Suppose you want to find a self-trapped hole in an oxide by relaxing the atoms downhill from a small initial distortion around one oxygen site. How large must that distortion be, and does the same choice still work in a material with a wider band?

The model here is a periodic cubic lattice of 216 sites with rough, oxide-like parameters. The hopping $t$ sets the band width. Distorting one site lowers the hole energy there by $w$, and $E_R$ is the relaxation energy of a hole held entirely on one site. The corrected energy $W_+$ is the neutral lattice's elastic energy plus the lowest hole level. On the horizontal axis, 100% is close to the distortion of the fully formed polaron, so the plot shows only the start of the path.

For choosing a starting distortion, look at the slope of the black curve rather than its sign. To the left of its maximum, relaxation removes the distortion. To the right, it deepens it, even where the curve is still above the dotted line. A start at 20% is in that second region: it costs energy, yet it leads to the trap.

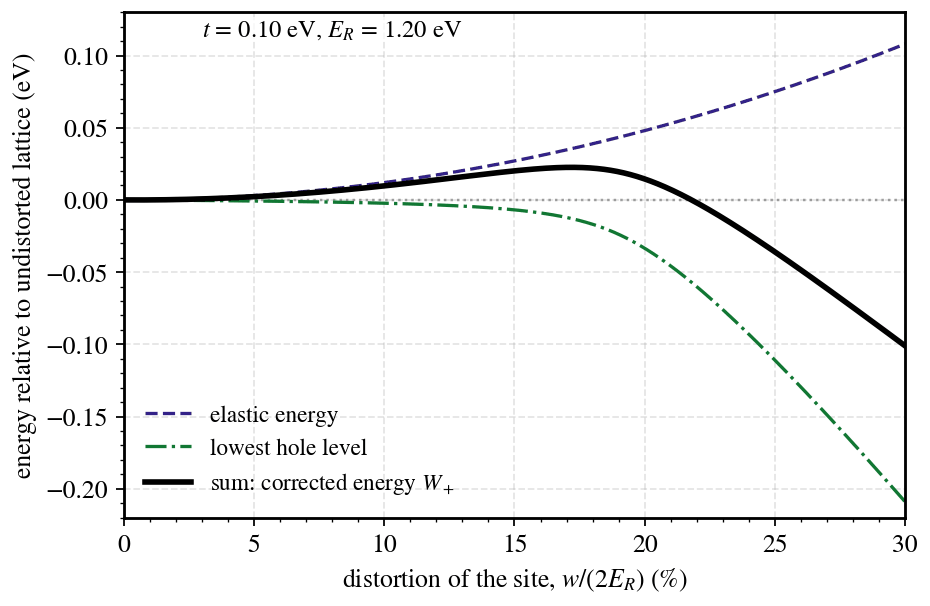

**Prediction: raise $t$ from 0.10 to 0.15 eV and keep $E_R$ at 1.20 eV.**

The new figure can be built from the drawn one. Write $x=w/(2E_R)$ as a fraction. The elastic energy is then $E_Rx^2$, which does not contain $t$, so the dashed curve stays where it is. The hole level depends only on $t$ and $w$. If both grow by a factor of 1.5, every level shift grows by 1.5 as well. Each point of the green curve therefore moves to 1.5 times its distortion and 1.5 times its depth:

$$W_+^{\rm new}(x)=E_Rx^2+1.5\,\lambda(x/1.5),$$

where $\lambda$ is the green curve as drawn.

Try it at the right edge. Read the green curve at 20%, multiply its depth by 1.5, and place the result at 30%. Added to the dashed curve there, it gives a total near $+0.06$ eV, where the drawn black curve has already fallen to about $-0.10$ eV. Repeating this with green readings between 16% and 20% traces out the new maximum. I expect it at 27–28%, with a height of about 0.06 eV. The black curve would then stay above zero up to the edge of the frame.

Compare this with the maximum as drawn. Its position moves by slightly more than the factor of 1.5 in $t$, but its height grows by well over 2. The green curve bends down strongly only once the site is deep enough to hold the hole against hopping, and that depth scales with $t$. The elastic price of reaching it scales with the square of the distortion.

**What to choose.** The 20% start that works at $t=0.10$ eV should fail at 0.15 eV, because it now lies on the uphill side and the lattice relaxes back. That failure would not mean that the trap is absent. For a hole mainly on one site, the trapping energy is approximately

$$E_R+\frac{3t^2}{E_R}-6t\simeq1.20+0.06-0.90=0.36\ \text{eV},$$

so a bound polaron is still there to be found.

For the wider band, I would start at about 35%, roughly a third of the full polaron distortion. To check this choice, read the green curve at 23.3%: the construction gives a total still slightly above zero, but already on the downhill side. The margin beyond 28% is deliberate. The curve distorts only one site, whereas in a full relaxation the neighbours also move and can shift the threshold.

For a series of materials with similar $E_R$, scale the starting distortion at least in proportion to $t$. A fixed start could make the wider-band members look free of self-trapping merely because their searches began on the wrong side of the maximum.